# Confidence cone for the direction of steepest ascent

## Model and statement

I take a model copper plating bath with $k=7$ factors: the concentrations of copper salt, acid, chloride, accelerator, suppressor and leveller, and the temperature. Each factor is coded as $x_i$, with its low setting at $-1$ and its high setting at $+1$. All lengths and angles are Euclidean in these coded variables. The response $y$ is a dimensionless filling score that I want to raise, and I assume the first-order model

$$y=\beta_0+x\cdot\beta+\varepsilon,\qquad \beta\neq0,$$

with a random error $\varepsilon$. By the Cauchy–Schwarz inequality, the unit step that raises $x\cdot\beta$ most is $\delta=\beta/|\beta|$. This is the direction of steepest ascent.

The design has $N=8$ runs. The factors $x_1,x_2,x_3$ take all eight sign combinations, and I set $x_4=x_1x_2$, $x_5=x_1x_3$, $x_6=x_2x_3$, $x_7=x_1x_2x_3$. The columns of the $N\times k$ matrix $X$ of settings each sum to zero and satisfy $X^{\mathsf T}X=NI$. With $y$ and $\varepsilon$ now standing for the columns of readings and errors, the least-squares slopes are

$$b=\frac{X^{\mathsf T}y}{N}=\beta+\frac{X^{\mathsf T}\varepsilon}{N}.\tag{1}$$

Uncorrelated errors of variance $\sigma^2$ thus give uncorrelated slopes of equal variance $\sigma_b^2=\sigma^2/N$. The intercept and the seven slopes use up all eight runs and leave no residual degrees of freedom. I therefore make $\nu+1$ further runs at the centre of the design, take their sample variance $s^2$, and put $s_b^2=s^2/N$.

Both derivations hold for any such orthogonal design with $k\ge2$, and I write $m=k-1$. With $B$ the beta function, the $F$ density on $m$ and $\nu$ degrees of freedom is

$$h(f)=\frac{(m/\nu)^{m/2}}{B(m/2,\nu/2)}\,f^{m/2-1}\left(1+\frac{mf}{\nu}\right)^{-(m+\nu)/2},\qquad f>0.\tag{2}$$

The symbol $F(\alpha;m,\nu)$ denotes its upper $\alpha$ point, the value that is exceeded with probability $\alpha$.

**Result.** Let $\psi(d)$ be the angle between a unit vector $d$ and $b$. The random set

$$\mathcal C=\{d:\ \sin^2\psi(d)\le q\},\qquad q=\frac{(k-1)\,s_b^2\,F(\alpha;k-1,\nu)}{|b|^2},\tag{3}$$

contains $\delta$ with probability $1-\alpha$, whatever the nonzero $\beta$. When $q<1$, it is a double cone about the line through $b$, whose half-angle $\theta$ obeys

$$\sin^2\theta=\frac{(k-1)\,s_b^2\,F(\alpha;k-1,\nu)}{|b|^2}.\tag{4}$$

Its forward nappe, $\psi\le\theta$, surrounds $b$ and consists of directions of estimated ascent. When $q\ge1$, the set contains every direction. The probability refers to repetitions of the whole experiment, including those that give $q\ge1$.

## Route 1: inverting a test of proportionality

Here I assume that the errors of all runs are independent and normal, with mean zero and common variance $\sigma^2$. By (1), the slopes are then independent normal variables with means $\beta_i$ and variance $\sigma_b^2$. By the theorem on the sample variance of a normal sample, $V=\nu s_b^2/\sigma_b^2$ is chi-square on $\nu$ degrees of freedom. It is independent of $b$, because it comes from other runs.

**The hypothesis.** I fix a unit vector $d$ and test the hypothesis $H_d$ that $\beta=rd$ for some real $r$. This is a regression through the origin of the $k$ numbers $b_i$ on the $k$ numbers $d_i$. Completing the square gives

$$|b-rd|^2=(r-b\cdot d)^2+|b|^2-(b\cdot d)^2.$$

The fitted coefficient is $\hat r=b\cdot d$, and the residual sum of squares is

$$Q(d)=|b|^2-(b\cdot d)^2=|b|^2\sin^2\psi(d).\tag{5}$$

**The law of the residual.** I complete $d$ to an orthonormal basis $d,a_1,\dots,a_m$. Expanding $|b|^2$ in this basis turns (5) into

$$Q(d)=\sum_{j=1}^{m}(a_j\cdot b)^2.$$

Under $H_d$ each $a_j\cdot b$ has mean $r\,a_j\cdot d=0$. The covariance of $a_i\cdot b$ and $a_j\cdot b$ is $\sigma_b^2\,a_i\cdot a_j$, which is $\sigma_b^2$ for $i=j$ and zero otherwise. These variables are jointly normal, so they are independent. Hence $U=Q(d)/\sigma_b^2$ is chi-square on $m=k-1$ degrees of freedom, whatever the value of $r$. Fitting the unknown length of the gradient has taken one of the $k$ degrees of freedom.

**Removing the variance.** The ratio

$$T(d)=\frac{Q(d)}{m\,s_b^2}=\frac{U/m}{V/\nu}$$

can be computed without knowing $\sigma_b$. To find its law I use the chi-square density on $n$ degrees of freedom,

$$p_n(v)=\frac{v^{n/2-1}e^{-v/2}}{2^{n/2}\,\Gamma(n/2)}.$$

At fixed $V=v$, the value $T=f$ corresponds to $U=mfv/\nu$, with $dU/df=mv/\nu$. Since $U$ and $V$ are independent, the density of $T$ is

$$\int_0^\infty\frac{mv}{\nu}\,p_m\!\left(\frac{mfv}{\nu}\right)p_\nu(v)\,dv=\frac{(m/\nu)^{m/2}f^{m/2-1}}{2^{(m+\nu)/2}\,\Gamma(m/2)\,\Gamma(\nu/2)}\int_0^\infty v^{(m+\nu)/2-1}e^{-v(1+mf/\nu)/2}\,dv.$$

The last integral equals $2^{(m+\nu)/2}\,\Gamma\big((m+\nu)/2\big)\,(1+mf/\nu)^{-(m+\nu)/2}$. The powers of 2 cancel, the gamma functions combine into $1/B(m/2,\nu/2)$, and I obtain (2). The test that rejects $H_d$ for $T(d)>F(\alpha;m,\nu)$ therefore has size $\alpha$.

**Inversion.** I collect all the directions that this test does not reject. By (5) they satisfy

$$|b|^2\sin^2\psi(d)\le(k-1)\,s_b^2\,F(\alpha;k-1,\nu),$$

which is the set (3). The hypothesis $H_\delta$ is true, with $r=|\beta|$, so $\delta$ is retained with probability $1-\alpha$. For $q<1$ the inequality is solved by $\psi\le\theta$ and by $\psi\ge\pi-\theta$, with $\theta$ given by (4). For $q\ge1$ it is satisfied at every angle.

## Route 2: a tangent cone and the probability of a tube

I start again, without normality and without chi-square variables. I assume that the errors of all $N+\nu+1$ runs have a joint density that depends on them through their sum of squares alone, that is, a spherically symmetric density.

**The construction.** In the space of slopes I draw a ball of radius $cs_b$ about $b$, with a constant $c$ still to be fixed. I accept a direction $d$ if the line through the origin along $d$ meets the ball. If the ball contains the origin, every line meets it. Otherwise the accepted lines fill the double cone tangent to the ball. The origin, the centre $b$ and a point of tangency form a right triangle with hypotenuse $|b|$, in which the side opposite the half-angle has length $cs_b$. Thus

$$\sin\theta=\frac{c\,s_b}{|b|}.\tag{6}$$

The true line, along $\delta$, meets the ball when its distance from $b$ is at most $cs_b$. This line passes through $\beta$, so a translation by $-\beta$ maps it onto itself. Its distance from $b$ is therefore its distance from the error vector $e=b-\beta$. Coverage is then the event that $u=e/s_b$ lies in a tube of radius $c$ about the axis $\delta$, and the length $|\beta|$ has dropped out.

**The density of $u$.** From the errors of the centre runs I form $\nu$ orthonormal contrasts, each orthogonal to their mean. Divided by $\sqrt N$, they make a vector $z$ with $|z|^2=\nu s_b^2$. The rows of $X^{\mathsf T}/\sqrt N$ are orthonormal too. By (1), the $k+\nu$ components of $\sqrt N\,(e,z)$ are then orthonormal coordinates of the full error vector. Integrating out the remaining coordinates preserves the spherical symmetry, so $(e,z)$ has a density of the form $g(|e|^2+|z|^2)$.

Polar coordinates for $z$ supply a factor proportional to $s_b^{\nu-1}$, and the substitution $e=s_bu$ supplies the Jacobian $s_b^k$. Hence

$$p(u)\propto\int_0^\infty s_b^{k+\nu-1}\,g\big(s_b^2(\nu+|u|^2)\big)\,ds_b=(\nu+|u|^2)^{-(k+\nu)/2}\int_0^\infty\rho^{k+\nu-1}g(\rho^2)\,d\rho,$$

where I have put $\rho=s_b\sqrt{\nu+|u|^2}$. The last integral is finite because $g$ is normalised, and it does not depend on $u$. For every such $g$, therefore,

$$p(u)\propto(\nu+|u|^2)^{-(k+\nu)/2}.\tag{7}$$

**Along the tube.** Let $t$ be the component of $u$ along $\delta$, and let $w$ be the distance of $u$ from the axis. Scaling $t$ by $\sqrt{\nu+w^2}$ gives

$$\int_{-\infty}^{\infty}(\nu+w^2+t^2)^{-(k+\nu)/2}\,dt=B\!\left(\frac12,\frac{m+\nu}{2}\right)(\nu+w^2)^{-(m+\nu)/2}.$$

**Across the tube.** The cross-section has $m=k-1$ dimensions, so a shell of radius $w$ carries a weight proportional to $w^{m-1}dw$. All constant factors cancel when I divide by the integral over the whole space:

$$P(c)=\frac{\int_0^c w^{m-1}(\nu+w^2)^{-(m+\nu)/2}\,dw}{\int_0^\infty w^{m-1}(\nu+w^2)^{-(m+\nu)/2}\,dw}.\tag{8}$$

The substitution $\xi=w^2/(\nu+w^2)$ gives

$$w^{m-1}(\nu+w^2)^{-(m+\nu)/2}\,dw=\tfrac12\,\nu^{-\nu/2}\,\xi^{m/2-1}(1-\xi)^{\nu/2-1}\,d\xi.$$

The denominator of (8) is thus $\tfrac12\nu^{-\nu/2}B(m/2,\nu/2)$. In terms of the regularised incomplete beta function $I_\xi$, the coverage is

$$P(c)=I_{\xi_c}\!\left(\frac m2,\frac\nu2\right),\qquad \xi_c=\frac{c^2}{\nu+c^2}.\tag{9}$$

**Fixing the radius.** The function $P(c)$ rises continuously and strictly from 0 to 1, so the equation $P(c)=1-\alpha$ has one root. To name it, I put $w^2=mf$ in the numerator of (8), whose integrand becomes

$$\tfrac12\,m^{m/2}\,\nu^{-(m+\nu)/2}f^{m/2-1}\left(1+\frac{mf}{\nu}\right)^{-(m+\nu)/2}df.$$

Divided by the denominator just found, this is $h(f)\,df$. Hence $P(c)=\int_0^{c^2/m}h(f)\,df$, and the root is

$$c^2=(k-1)\,F(\alpha;k-1,\nu).$$

Inserting this into the square of (6) gives (4). The ball contains the origin when $cs_b\ge|b|$, which is the case $q\ge1$.

## Keeping the forward nappe

Both routes treat $d$ and $-d$ alike. Suppose I discard the backward nappe when $q<1$, and keep all directions when $q\ge1$. I calculate the loss of coverage under the normal premises of Route 1.

Let $b_\perp$ be the part of $b$ perpendicular to $\delta$, and put $R=cs_b$. The true direction lies in the discarded nappe when $|b_\perp|\le R$ and $b\cdot\delta<-\sqrt{R^2-|b_\perp|^2}$. The component $b\cdot\delta$ is normal with mean $|\beta|$ and variance $\sigma_b^2$, and it is independent of $b_\perp$ and $R$. With $\lambda=|\beta|/\sigma_b$ and $\Phi$ the standard normal distribution function, the loss is

$$L(\lambda)=\mathrm E\left[\Phi\!\left(-\lambda-\frac{\sqrt{R^2-|b_\perp|^2}}{\sigma_b}\right);\ |b_\perp|\le R\right],$$

where the expectation is restricted to the event after the semicolon. That event has probability $1-\alpha$, and the joint law of $b_\perp/\sigma_b$ and $R/\sigma_b$ does not involve $\lambda$. So $L$ is positive, decreases with $\lambda$, and obeys

$$L(\lambda)\le(1-\alpha)\,\Phi(-\lambda).\tag{10}$$

As $\lambda\to0$, the vector $b/s_b$ tends to $u$, and the lost region is half of the part of the tube outside the ball $|u|\le c$. The probability of that ball follows from (7) by the radial integral that gave (9), with $k$ in place of $m$. Therefore

$$L(0)=\frac12\left[1-\alpha-I_{\xi_c}\!\left(\frac k2,\frac\nu2\right)\right].\tag{11}$$

The rule that keeps the forward nappe has a coverage between $1-\alpha-L(0)$ and $1-\alpha$, and by (10) this coverage tends to $1-\alpha$ as $\lambda$ grows.

## The cone for the model bath

I use the following made-up readings.

| $x_1$ | $x_2$ | $x_3$ | Score $y$ |
|---|---|---|---|
| − | − | − | 68.3 |
| + | − | − | 74.3 |
| − | + | − | 62.7 |
| + | + | − | 72.7 |
| − | − | + | 73.1 |
| + | − | + | 70.3 |
| − | + | + | 63.9 |
| + | + | + | 74.7 |

Equation (1) gives the slopes $b_1,\dots,b_7$ as 3.0, -1.5, 0.5, 2.2, -1.0, 0.3 and 1.2, so that $|b|^2$ = 18.87. For nine centre runs I take a made-up standard deviation $s$ = 1.2. Then $\nu=8$ and $s_b^2$ = 0.180.

With $m=6$ and $\nu=8$, repeated integration by parts turns (9) into

$$I_\xi(3,4)=\sum_{j=3}^{6}\binom{6}{j}\xi^j(1-\xi)^{6-j}.$$

For $\alpha$ = 0.05, this equals $1-\alpha$ at $\xi_c$ = 0.7287. It follows that $c^2=\nu\xi_c/(1-\xi_c)$ = 21.48 and $F(\alpha;6,8)$ = 3.581. Equation (4) gives $\sin^2\theta$ = 0.205, which is below 1, and a half-angle of 26.9 degrees.

The surface element of the unit sphere at polar angle $\psi$ is proportional to $\sin^{k-2}\psi\,d\psi$. The forward nappe thus occupies the fraction

$$\frac{\int_0^\theta\sin^5\psi\,d\psi}{\int_0^\pi\sin^5\psi\,d\psi}$$

of all directions, here 0.15 per cent. A path that follows $b$ but holds chloride and leveller fixed lies 7.7 degrees from $b$, inside the cone. A path that raises copper salt and accelerator by equal coded steps, with the rest fixed, lies 32.2 degrees from $b$ and is excluded.

The standard deviation $s$ sets the width of the cone, as I show by plotting the half-angle (4) against it for three values of $\alpha$, with the slopes $b$ and $\nu=8$ held fixed. For $\alpha$ = 0.05, the two-factor path that raises copper salt and accelerator (horizontal line) enters the cone at $s$ = 1.41, and $\theta$ reaches a right angle at $s$ = 2.65. On the flat part of each curve $q\ge1$, and the set (3) contains every direction.

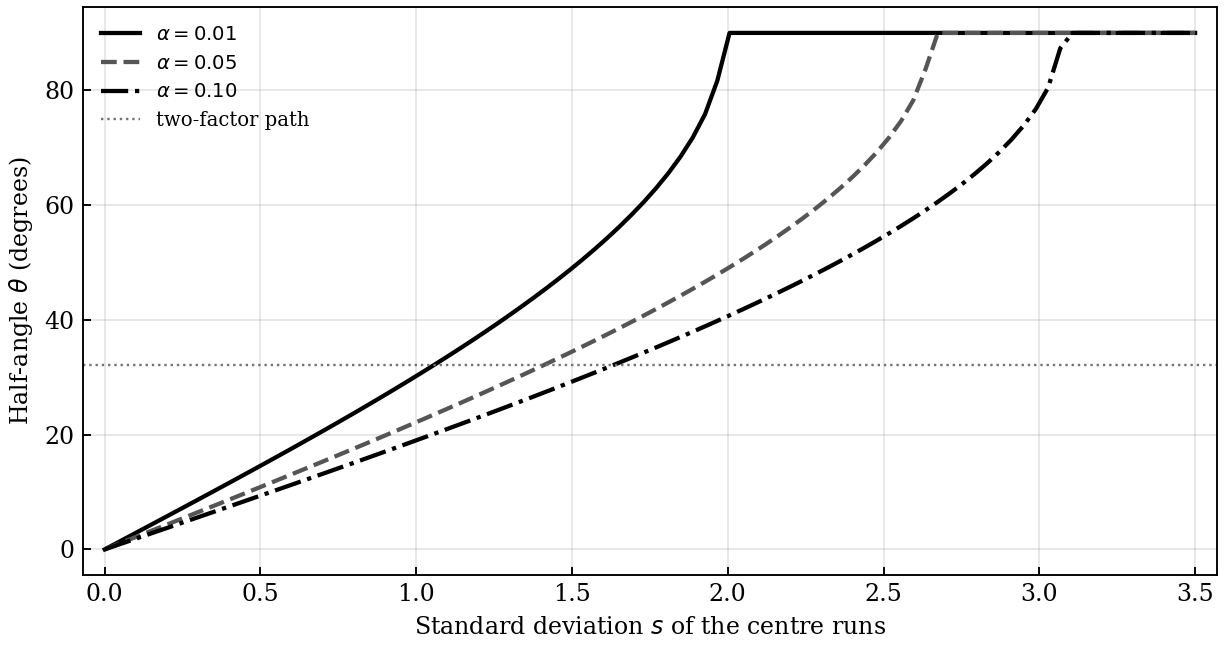

By (11), the forward-nappe rule has a coverage of at least 0.940, to the figures shown, for every nonzero gradient. For an assumed $\lambda$ = 3, the bound (10) on its loss is 0.0013.

## What each route assumes

**Both routes** assume that $b$ is centred on the gradient. If I add interactions $\beta_{ij}x_ix_j$ to the model, the design identities $x_2x_4=x_3x_5=x_6x_7=x_1$ move the centre of $b_1$ to $\beta_1+\beta_{24}+\beta_{35}+\beta_{67}$, and the other slopes shift correspondingly. Both derivations then give a cone for the direction of this shifted vector, provided it is nonzero, while the gradient at the centre of the design is still $\beta$. Pure quadratic terms leave $b$ unchanged, because $x_i^2=1$ in all eight runs and the columns of $X$ sum to zero.

Both assume that the errors of the slopes are isotropic in the coordinates in which angles are measured. Route 1 uses this to give the $a_j\cdot b$ equal variances and zero covariances, and Route 2 uses it to make (7) a function of $|u|$. Rescaling one factor rescales its slope and the error of that slope, so (4) belongs to the chosen coding.

Both assume that the centre runs have the same error scale as the design runs. If the design runs instead have $\kappa$ times the error variance of the centre runs, $T(\delta)$ is $\kappa$ times an $F$ variable. The coverage of (3) is then (9) with $c^2/\kappa$ in place of $c^2$. For an assumed $\kappa$ = 2, it falls in the model bath from 0.95 to 0.78.

**Route 1** assumes normal slopes and an independent variance estimate for which $\nu s_b^2/\sigma_b^2$ is chi-square on $\nu$ degrees of freedom. Normality enters where zero covariance becomes independence and where the sum of squares becomes chi-square. The independence of $b$ and $s_b$ enters where I multiply the two densities. The origin of $s_b$ plays no further part, so any external estimate with these properties serves.

**Route 2** assumes that the slope errors and the $\nu$ error contrasts have one spherically symmetric joint density. It uses neither independence nor a finite variance, since $g$ enters through a single constant that cancels. Independent normal errors of common variance satisfy this premise. So do errors that are independent and normal given $\sigma$, when $\sigma$ is itself drawn at random once for all the runs, because their joint density still depends on the sum of squares alone. If $\sigma^2$ has a finite positive variance, the squared errors of two different runs then have covariance $\operatorname{Var}(\sigma^2)>0$. Such errors are dependent and violate the premise of Route 1, yet by Route 2 the set (3) covers the direction of steepest ascent with probability $1-\alpha$.